\section*{Material bound on the extinction of a lossy nanostructure}

The power that a body of lossy material takes from a given monochromatic field is bounded by a material factor multiplied by the integral of the squared incident field over the body. The shape of the body enters the bound through the domain of this integral and in no other way.

\subsection*{Premises and conventions}

SI units are used. Fields are classical and vary harmonically at an angular frequency $\omega>0$. A complex amplitude $\mathbf E$ stands for the real field $\mathrm{Re}(\mathbf E\,e^{-i\omega t})$, so that a lossy medium has a permittivity with positive imaginary part. An asterisk denotes complex conjugation, the dot product contains no conjugation, and $|\mathbf E|^2=\mathbf E^*\cdot\mathbf E$. All powers are averages over a period. The vacuum wavenumber is $k_0=\omega/c=2\pi/\lambda$, where $\lambda$ is the vacuum wavelength. The letter $V$ denotes both the region filled by the body and its volume, and $\mathbf n$ is the outward unit normal on its surface $\partial V$.

\begin{enumerate}
\item \emph{Media.} All media are linear, local, isotropic and nonmagnetic: the permeability is $\mu_0$, and the displacement field at a point is a scalar multiple of the electric field at that point.

\item \emph{Background.} Without the body, space has a relative permittivity $\varepsilon_b(\mathbf r)$ with $\mathrm{Im}\,\varepsilon_b\ge0$. It may contain substrates and waveguides. Within the region $V$ the background permittivity is a real positive constant, $\varepsilon_b=n_b^2$.

\item \emph{Body.} The region $V$ is bounded, has a piecewise smooth surface, and may consist of any number of pieces. In it the background is replaced by a material of uniform relative permittivity $\varepsilon$. The susceptibility relative to the background is
\begin{equation}\label{eq:chi}
\chi=\varepsilon-\varepsilon_b ,\qquad \mathrm{Im}\,\chi>0 .
\end{equation}
In a vacuum background $\chi=\varepsilon-1$ is the ordinary susceptibility. The strict inequality says that the material is passive and has loss at the frequency $\omega$.

\item \emph{Incident field.} The incident field $(\mathbf E_{\rm inc},\mathbf H_{\rm inc})$ is the solution of Maxwell's equations in the background without the body, so it includes all reflections by the background. Its sources lie outside $V$ and are not changed by the presence of the body. It does not vanish throughout $V$.

\item \emph{Scattered field.} With $(\mathbf E,\mathbf H)$ the total field in the presence of the body, the scattered field is $\mathbf E_s=\mathbf E-\mathbf E_{\rm inc}$, $\mathbf H_s=\mathbf H-\mathbf H_{\rm inc}$. It is outgoing: its outward power flux through a sphere around the body tends to a non-negative limit as the radius grows without bound.

\item \emph{Regularity.} The fields are square integrable over $V$ and regular enough for the divergence theorem to be applied in each medium. Their tangential components are continuous at interfaces, and hence so is the normal component of the Poynting vector.
\end{enumerate}

The \emph{absorbed power} $P_{\rm abs}$ is the net power that the total field carries into $V$. The \emph{scattered power} $P_{\rm sca}$ is the net power that the scattered field carries out of $V$. The \emph{extinguished power}, which is the power taken from the incident field, is their sum:
\begin{equation}\label{eq:defext}
P_{\rm ext}=P_{\rm abs}+P_{\rm sca}.
\end{equation}

\subsection*{Statement}

Under premises 1 to 6, for every shape of the body,
\begin{equation}\label{eq:bound}
P_{\rm ext}\le P_0\equiv\frac{\omega\varepsilon_0}{2}\,\frac{|\chi|^2}{\mathrm{Im}\,\chi}\int_V|\mathbf E_{\rm inc}|^2\,dV .
\end{equation}
The material enters through the dimensionless factor
\begin{equation}\label{eq:M}
M=\frac{|\chi|^2}{\mathrm{Im}\,\chi}.
\end{equation}
The two parts of the extinction obey
\begin{equation}\label{eq:parts}
P_{\rm abs}\le P_0,\qquad P_{\rm sca}\le\frac{P_0}{4}.
\end{equation}
Equality holds in \eqref{eq:bound} precisely when the scattered power is zero and the field in the body is
\begin{equation}\label{eq:opt}
\mathbf E=\mathbf E_{\rm opt}\equiv\frac{i\chi^*}{\mathrm{Im}\,\chi}\,\mathbf E_{\rm inc}.
\end{equation}
For a plane wave of intensity $I$ in a uniform lossless background, the extinction cross section $\sigma_{\rm ext}=P_{\rm ext}/I$ obeys
\begin{equation}\label{eq:sigma}
\frac{\sigma_{\rm ext}}{V}\le\frac{k_0}{n_b}\,M .
\end{equation}
If $\mathrm{Re}\,\varepsilon<0$ and the wave is linearly polarised, a spheroid of suitable aspect ratio with its symmetry axis along the incident electric field reaches this bound in the electrostatic limit.

\subsection*{Proof}

Steps 1 to 5 express the three powers as integrals over the body. The absorption turns out to be quadratic in the internal field and the extinction linear in it. Since the absorption cannot exceed the extinction, the internal field is limited in size, and Steps 6 to 9 turn this limit into the stated bounds.

\paragraph{Step 1. The source of the scattered field.}
Define the induced polarisation, in excess of that of the background, by
\begin{equation}\label{eq:pol}
\mathbf P=\varepsilon_0\chi\,\mathbf E\ \ \text{in }V,\qquad \mathbf P=0\ \ \text{outside }V .
\end{equation}
By premises 1 and 3 the displacement field is $\varepsilon_0\varepsilon_b\mathbf E+\mathbf P$ everywhere. A time derivative acts as the factor $-i\omega$, so with the source current $\mathbf J_0$ the curl equations for the total field are
\begin{equation}\label{eq:maxtot}
\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad
\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon_b\mathbf E-i\omega\mathbf P+\mathbf J_0 .
\end{equation}
By premise 4 the incident field obeys the same equations with the same $\mathbf J_0$ and without $\mathbf P$. Subtraction removes $\mathbf J_0$ and leaves
\begin{equation}\label{eq:maxsca}
\nabla\times\mathbf E_s=i\omega\mu_0\mathbf H_s,\qquad
\nabla\times\mathbf H_s=-i\omega\varepsilon_0\varepsilon_b\mathbf E_s-i\omega\mathbf P .
\end{equation}
The scattered field is therefore the field that the current density $-i\omega\mathbf P$ radiates in the background.

\paragraph{Step 2. The local power balance.}
Within $V$, where $\mathbf J_0=0$, the total, incident and scattered fields all satisfy equations of the form
\begin{equation}\label{eq:generic}
\nabla\times\mathbf F=i\omega\mu_0\mathbf G,\qquad
\nabla\times\mathbf G=-i\omega\varepsilon_0\varepsilon_b\mathbf F-i\omega\mathbf Q .
\end{equation}
Here $\mathbf Q=\mathbf P$ for the total and scattered fields, and $\mathbf Q=0$ for the incident field. The scattered field satisfies them outside $V$ as well. Insert \eqref{eq:generic} and the complex conjugate of its second equation into the vector identity $\nabla\cdot(\mathbf F\times\mathbf G^*)=\mathbf G^*\cdot(\nabla\times\mathbf F)-\mathbf F\cdot(\nabla\times\mathbf G^*)$. This gives
\begin{equation}\label{eq:complex}
\nabla\cdot(\mathbf F\times\mathbf G^*)=i\omega\mu_0|\mathbf G|^2-i\omega\varepsilon_0\varepsilon_b^*|\mathbf F|^2-i\omega\,\mathbf F\cdot\mathbf Q^* .
\end{equation}
The mean Poynting vector of the field is $\mathbf S=\tfrac12\mathrm{Re}(\mathbf F\times\mathbf G^*)$. The first term on the right of \eqref{eq:complex} is imaginary and drops out of the real part. For the other two use $\mathrm{Re}(-iz)=\mathrm{Im}\,z=-\mathrm{Im}\,z^*$, valid for any complex $z$. The result is Poynting's theorem in the form
\begin{equation}\label{eq:poynting}
\nabla\cdot\mathbf S=-\frac{\omega\varepsilon_0}{2}\,\mathrm{Im}\,\varepsilon_b\,|\mathbf F|^2-\frac{\omega}{2}\,\mathrm{Im}(\mathbf F^*\cdot\mathbf Q).
\end{equation}
The Poynting vectors of the total, incident and scattered fields are written $\mathbf S_{\rm tot}$, $\mathbf S_{\rm inc}$ and $\mathbf S_s$.

\paragraph{Step 3. The absorbed power.}
Apply \eqref{eq:poynting} to the total field and integrate over $V$. The first term on the right vanishes because $\varepsilon_b$ is real there. The divergence theorem and \eqref{eq:pol} give
\begin{equation}\label{eq:abs}
P_{\rm abs}=-\oint_{\partial V}\mathbf S_{\rm tot}\cdot\mathbf n\,dA
=\frac{\omega}{2}\,\mathrm{Im}\int_V\mathbf E^*\cdot\mathbf P\,dV
=\frac{\omega\varepsilon_0}{2}\,\mathrm{Im}\,\chi\int_V|\mathbf E|^2\,dV .
\end{equation}
By \eqref{eq:chi} this power is non-negative.

\paragraph{Step 4. The scattered power is non-negative.}
The same integration for the scattered field gives
\begin{equation}\label{eq:sca}
P_{\rm sca}=\oint_{\partial V}\mathbf S_s\cdot\mathbf n\,dA
=-\frac{\omega}{2}\,\mathrm{Im}\int_V\mathbf E_s^*\cdot\mathbf P\,dV .
\end{equation}
To find its sign, take a sphere $\Sigma$ that encloses the body, and integrate \eqref{eq:poynting} for the scattered field over the region $W$ that lies inside $\Sigma$ and outside $V$. In $W$ the polarisation $\mathbf P$ is zero. The contributions from the two sides of any background interface cancel by premise 6. The flux leaving $W$ is the outward flux through $\Sigma$ minus $P_{\rm sca}$, so that
\begin{equation}\label{eq:scapos}
P_{\rm sca}=\oint_\Sigma\mathbf S_s\cdot d\mathbf A+\frac{\omega\varepsilon_0}{2}\int_W\mathrm{Im}\,\varepsilon_b\,|\mathbf E_s|^2\,dV .
\end{equation}
The left side does not depend on the radius of $\Sigma$. On the right, the volume integral is non-negative for every radius by premise 2, and the surface integral has a non-negative limit by premise 5. Hence $P_{\rm sca}\ge0$, and with \eqref{eq:defext} and \eqref{eq:abs},
\begin{equation}\label{eq:order}
0\le P_{\rm abs}\le P_{\rm ext}.
\end{equation}

\paragraph{Step 5. The extinguished power.}
Add \eqref{eq:abs} and \eqref{eq:sca} and use $\mathbf E-\mathbf E_s=\mathbf E_{\rm inc}$:
\begin{equation}\label{eq:ext}
P_{\rm ext}=\frac{\omega}{2}\,\mathrm{Im}\int_V\mathbf E_{\rm inc}^*\cdot\mathbf P\,dV
=\frac{\omega\varepsilon_0}{2}\,\mathrm{Im}\int_V\chi\,\mathbf E_{\rm inc}^*\cdot\mathbf E\,dV .
\end{equation}
This is the optical theorem in its volume form. The integrand $\tfrac{\omega}{2}\mathrm{Im}(\mathbf E_{\rm inc}^*\cdot\mathbf P)$ equals $\tfrac12\mathrm{Re}[\mathbf E_{\rm inc}^*\cdot(-i\omega\mathbf P)]$, the mean rate of work per unit volume done by the incident field on the induced current. The sum \eqref{eq:defext} is thus the power taken from the incident field, as its name says.

\paragraph{Step 6. The bound on extinction.}
The imaginary part of a complex number does not exceed its modulus in size. The Cauchy--Schwarz inequality for square-integrable vector fields then gives
\begin{equation}\label{eq:cs}
\left(\mathrm{Im}\int_V\chi\,\mathbf E_{\rm inc}^*\cdot\mathbf E\,dV\right)^2
\le|\chi|^2\int_V|\mathbf E_{\rm inc}|^2\,dV\int_V|\mathbf E|^2\,dV .
\end{equation}
Multiply both sides by $(\omega\varepsilon_0/2)^2$ and write $|\chi|^2=M\,\mathrm{Im}\,\chi$. By \eqref{eq:ext} the left side becomes $P_{\rm ext}^2$. On the right, $M$ and the first integral combine into $P_0$, while $\mathrm{Im}\,\chi$ and the second integral combine into $P_{\rm abs}$ by \eqref{eq:abs}. Therefore
\begin{equation}\label{eq:master}
P_{\rm ext}^2\le P_0\,P_{\rm abs}.
\end{equation}
With \eqref{eq:order} it follows that $P_{\rm ext}^2\le P_0P_{\rm ext}$. If $P_{\rm ext}>0$, division by $P_{\rm ext}$ gives $P_{\rm ext}\le P_0$. If $P_{\rm ext}=0$, the same inequality holds because $P_0>0$. This proves \eqref{eq:bound}.

\paragraph{Step 7. The bounds on absorption and scattering.}
The first inequality of \eqref{eq:parts} follows from $P_{\rm abs}\le P_{\rm ext}\le P_0$. For the second, \eqref{eq:master} gives $P_{\rm abs}\ge P_{\rm ext}^2/P_0$. Insert this in \eqref{eq:defext} and complete the square:
\begin{equation}\label{eq:quarter}
P_{\rm sca}\le P_{\rm ext}-\frac{P_{\rm ext}^2}{P_0}
=\frac{P_0}{4}-\frac{1}{P_0}\left(P_{\rm ext}-\frac{P_0}{2}\right)^2\le\frac{P_0}{4}.
\end{equation}
A body that scattered $P_0/4$ would have to have $P_{\rm ext}=P_0/2$, and so would absorb as much as it scattered.

\paragraph{Step 8. The condition for equality.}
Expand the squared distance between the field in the body and the field $\mathbf E_{\rm opt}$ of \eqref{eq:opt}. Since $\mathbf E_{\rm opt}^*=-i\chi\,\mathbf E_{\rm inc}^*/\mathrm{Im}\,\chi$, the rule $\mathrm{Re}(-iz)=\mathrm{Im}\,z$ gives, at each point,
\begin{equation}\label{eq:square}
\mathrm{Im}\,\chi\,|\mathbf E-\mathbf E_{\rm opt}|^2
=\mathrm{Im}\,\chi\,|\mathbf E|^2+M|\mathbf E_{\rm inc}|^2-2\,\mathrm{Im}(\chi\,\mathbf E_{\rm inc}^*\cdot\mathbf E).
\end{equation}
Integrate over $V$ and multiply by $\omega\varepsilon_0/2$. The right side becomes $P_{\rm abs}+P_0-2P_{\rm ext}$, which by \eqref{eq:defext} equals $P_0-P_{\rm ext}-P_{\rm sca}$. Hence
\begin{equation}\label{eq:deficit}
P_0-P_{\rm ext}=P_{\rm sca}+\frac{\omega\varepsilon_0}{2}\,\mathrm{Im}\,\chi\int_V|\mathbf E-\mathbf E_{\rm opt}|^2\,dV .
\end{equation}
Both terms on the right are non-negative. The bound is reached precisely when both vanish, which is the stated condition. The corresponding polarisation is $\mathbf P=i\varepsilon_0M\,\mathbf E_{\rm inc}$: it has the spatial pattern of the incident field and lags it by a quarter of a period.

\paragraph{Step 9. Plane-wave incidence.}
In a uniform lossless background of index $n_b$, a plane wave has a constant modulus $|\mathbf E_{\rm inc}|=E_0$ and the intensity
\begin{equation}\label{eq:intensity}
I=\tfrac12\,n_b\varepsilon_0c\,E_0^2 .
\end{equation}
The integral in \eqref{eq:bound} is then $E_0^2V$, and
\begin{equation}\label{eq:sigmazero}
P_0=\frac{\omega\varepsilon_0}{2}ME_0^2V=I\sigma_0,\qquad \sigma_0=\frac{k_0}{n_b}\,MV .
\end{equation}
Division of \eqref{eq:bound} by $IV$ proves \eqref{eq:sigma}.

\paragraph{Step 10. Attainment in the electrostatic limit.}
Take a spheroid with semi-axes $a$, $b$, $b$ in a uniform lossless background, with the incident electric field linearly polarised along the symmetry axis $a$. The electrostatic limit is that of vanishing size at fixed frequency and fixed aspect ratio $u=a/b$. In this limit the incident field is uniform over the body, and the electrostatic solution for an ellipsoid gives the uniform internal field
\begin{equation}\label{eq:ellipsoid}
\mathbf E=\frac{\mathbf E_{\rm inc}}{1+L\chi/\varepsilon_b},\qquad
L(u)=\int_0^1\frac{t^2\,dt}{t^2+u^2(1-t^2)} ,
\end{equation}
where $L$ is the depolarisation factor. The integrand decreases with $u$, so $L$ falls continuously from $1$ at $u\to0$ to $0$ at $u\to\infty$, and equals $1/3$ for the sphere, $u=1$. For $u>1$ the denominator is $u^2(1-\kappa^2t^2)$, with the eccentricity $\kappa=\sqrt{1-1/u^2}$, and integration gives
\begin{equation}\label{eq:prolate}
L(u)=\frac{1}{u^2-1}\left(\frac{\mathrm{artanh}\,\kappa}{\kappa}-1\right).
\end{equation}
Define a resonant value of $L$ and a detuning from it by
\begin{equation}\label{eq:detuning}
L_{\rm res}=-\frac{\varepsilon_b\,\mathrm{Re}\,\chi}{|\chi|^2},\qquad
\delta=\frac{M}{\varepsilon_b}\,(L-L_{\rm res}).
\end{equation}
Then $1/\chi=\chi^*/|\chi|^2=-L_{\rm res}/\varepsilon_b-i/M$, so that $1/\chi+L/\varepsilon_b=(\delta-i)/M$. Equation \eqref{eq:ellipsoid} becomes $\chi\mathbf E=M\mathbf E_{\rm inc}/(\delta-i)$. Since $\mathrm{Im}[1/(\delta-i)]=1/(1+\delta^2)$, insertion in \eqref{eq:ext} gives
\begin{equation}\label{eq:lorentz}
\frac{P_{\rm ext}}{P_0}=\frac{1}{1+\delta^2}.
\end{equation}
Insertion in \eqref{eq:abs} gives the same value for $P_{\rm abs}/P_0$, so $P_{\rm sca}/P_0$ vanishes in this limit. At $\delta=0$ the internal field is $iM\mathbf E_{\rm inc}/\chi=\mathbf E_{\rm opt}$, and both conditions for equality are met.

It remains to show that a spheroid with $\delta=0$ exists. If $\mathrm{Re}\,\varepsilon<0$, then $-\mathrm{Re}\,\chi>\varepsilon_b>0$, and therefore $0<-\varepsilon_b\,\mathrm{Re}\,\chi<(\mathrm{Re}\,\chi)^2<|\chi|^2$. This places $L_{\rm res}$ between $0$ and $1$, where it is taken by $L(u)$ at one aspect ratio. For such a material, no smaller factor than $M$ can stand in \eqref{eq:bound} for all shapes and sizes. This completes the proof.

\subsection*{Consequences}

\paragraph{Bound for a design region.}
Let $\Omega$ be a bounded, source-free region in which $\varepsilon_b$ is a real positive constant, and let the material be placed anywhere inside it. The incident field does not depend on the body and its squared modulus is non-negative, so $V\subseteq\Omega$ implies
\begin{equation}\label{eq:design}
P_{\rm ext}\le\frac{\omega\varepsilon_0}{2}\,M\int_\Omega|\mathbf E_{\rm inc}|^2\,dV .
\end{equation}
One solution for the empty background thus bounds every candidate of a shape optimisation within $\Omega$. It also bounds every fabricated variant that stays within $\Omega$ and has the same $\chi$.

\paragraph{Bound on the internal field.}
Writing out $P_{\rm abs}\le P_0$ with \eqref{eq:abs} gives
\begin{equation}\label{eq:rms}
\int_V|\mathbf E|^2\,dV\le\left(\frac{|\chi|}{\mathrm{Im}\,\chi}\right)^2\int_V|\mathbf E_{\rm inc}|^2\,dV .
\end{equation}
The root-mean-square field in the body exceeds that of the incident field by a factor of at most $|\chi|/\mathrm{Im}\,\chi$.

\subsection*{Numerical illustration: a nanoparticle coupler}

Metal nanoparticles embedded in the cladding of a lossless waveguide scatter a beam of vacuum wavelength $\lambda=850\,\mathrm{nm}$ into a guided mode. The aluminium of such a coupler is represented by a model metal with the assumed permittivity $\varepsilon=-60+40\,i$, and the cladding has the assumed index $n_b=1.5$. All results below belong to this model. The beam has the power $P_{\rm in}=1\,\mathrm{mW}$ and an assumed effective area $A=1\,\mu\mathrm{m}^2$. The incident field, including its reflection by the waveguide, is assumed to have throughout the metal the modulus of a plane wave of intensity $I=P_{\rm in}/A$ in the cladding. By \eqref{eq:intensity} this is $E_0=7.09 \times 10^{5}\,\mathrm{V/m}$, and \eqref{eq:sigmazero} applies.

\paragraph{The bound.}
Equations \eqref{eq:chi} and \eqref{eq:M} give
\begin{equation}
\chi=-62.25+40\,i,\qquad M=137,\qquad \frac{k_0}{n_b}M=0.675\,\mathrm{nm}^{-1}.
\end{equation}
By \eqref{eq:rms}, the root-mean-square field in the metal is at most $1.85$ times $E_0$. Take a particle with the volume of a sphere of radius $r=10\,\mathrm{nm}$, that is, $V=4190\,\mathrm{nm}^3$. Whatever its shape,
\begin{equation}
\sigma_{\rm ext}\le2830\,\mathrm{nm}^2,\qquad
P_{\rm ext}\le2.83\,\mu\mathrm{W},\qquad
P_{\rm sca}\le0.706\,\mu\mathrm{W}.
\end{equation}

\paragraph{The effect of shape.}
For this comparison the particle is described by the electrostatic formula \eqref{eq:lorentz}, with uniform cladding around it and the incident electric field linearly polarised along its symmetry axis. Equation \eqref{eq:detuning} gives $L_{\rm res}=0.0256$. The sphere has $\delta=18.7$ and takes $0.284\,\%$ of $P_0$. Solving \eqref{eq:prolate} for $L=L_{\rm res}$ gives the aspect ratio $u=8.58$. At the same volume this spheroid has the semi-axes $a=ru^{2/3}=41.9\,\mathrm{nm}$ and $b=ru^{-1/3}=4.88\,\mathrm{nm}$, and in the electrostatic description it takes the whole of $P_0$. The extinction stays above $P_0/2$ while $|L-L_{\rm res}|<\varepsilon_b/M$, which corresponds to aspect ratios between $6.12$ and $16.6$.

The extinction rises from $0.284\,\%$ of $P_0$ for the sphere to touch the bound at $u=8.58$, and falls again for more slender spheroids. The curve is $P_{\rm ext}/P_0$ from the electrostatic formula \eqref{eq:lorentz} against the aspect ratio, on logarithmic axes, with $\varepsilon=-60+40\,i$ and $n_b=1.5$ held fixed.

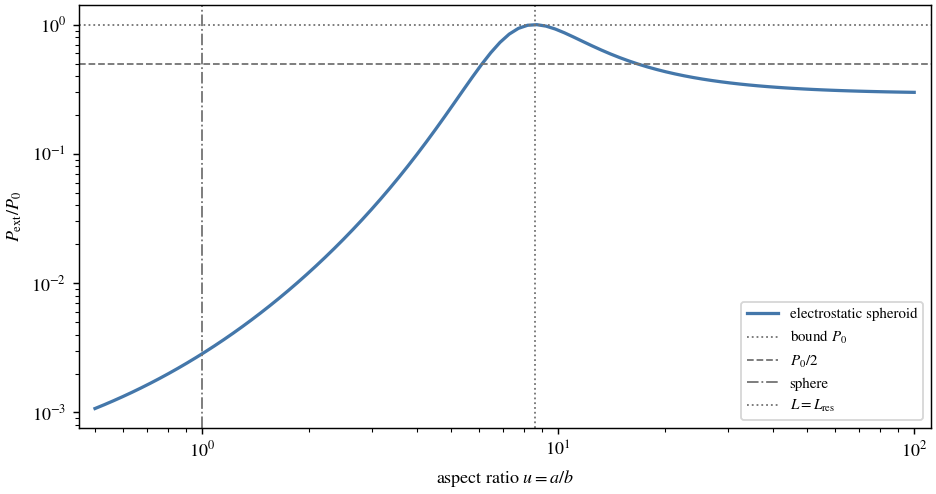

\paragraph{The coupling efficiency.}
Assume that the incident field carries no power in the guided mode, and that the outgoing flux of the scattered field is a sum of non-negative powers in guided modes and in radiation. By \eqref{eq:scapos} the power $P_{\rm wg}$ launched into the guided mode is then at most $P_{\rm sca}$. Equations \eqref{eq:parts} and \eqref{eq:sigmazero}, which do not use the electrostatic limit, bound the efficiency:
\begin{equation}\label{eq:eta}
\eta=\frac{P_{\rm wg}}{P_{\rm in}}\le\frac{k_0MV}{4n_bA}.
\end{equation}
For the single particle this gives $\eta\le0.0706\,\%$. Premise 3 allows $V$ to consist of many pieces, so \eqref{eq:eta} also holds for an array with all its multiple scattering, $V$ being the total volume of metal. A target efficiency $\eta=10\,\%$ therefore requires
\begin{equation}
V\ge\frac{4n_bA\,\eta}{k_0M}=5.93 \times 10^{5}\,\mathrm{nm}^3 .
\end{equation}
In this model the coupler needs at least $142$ particles of the chosen volume to reach the target, whatever their shapes and their arrangement within the illuminated region.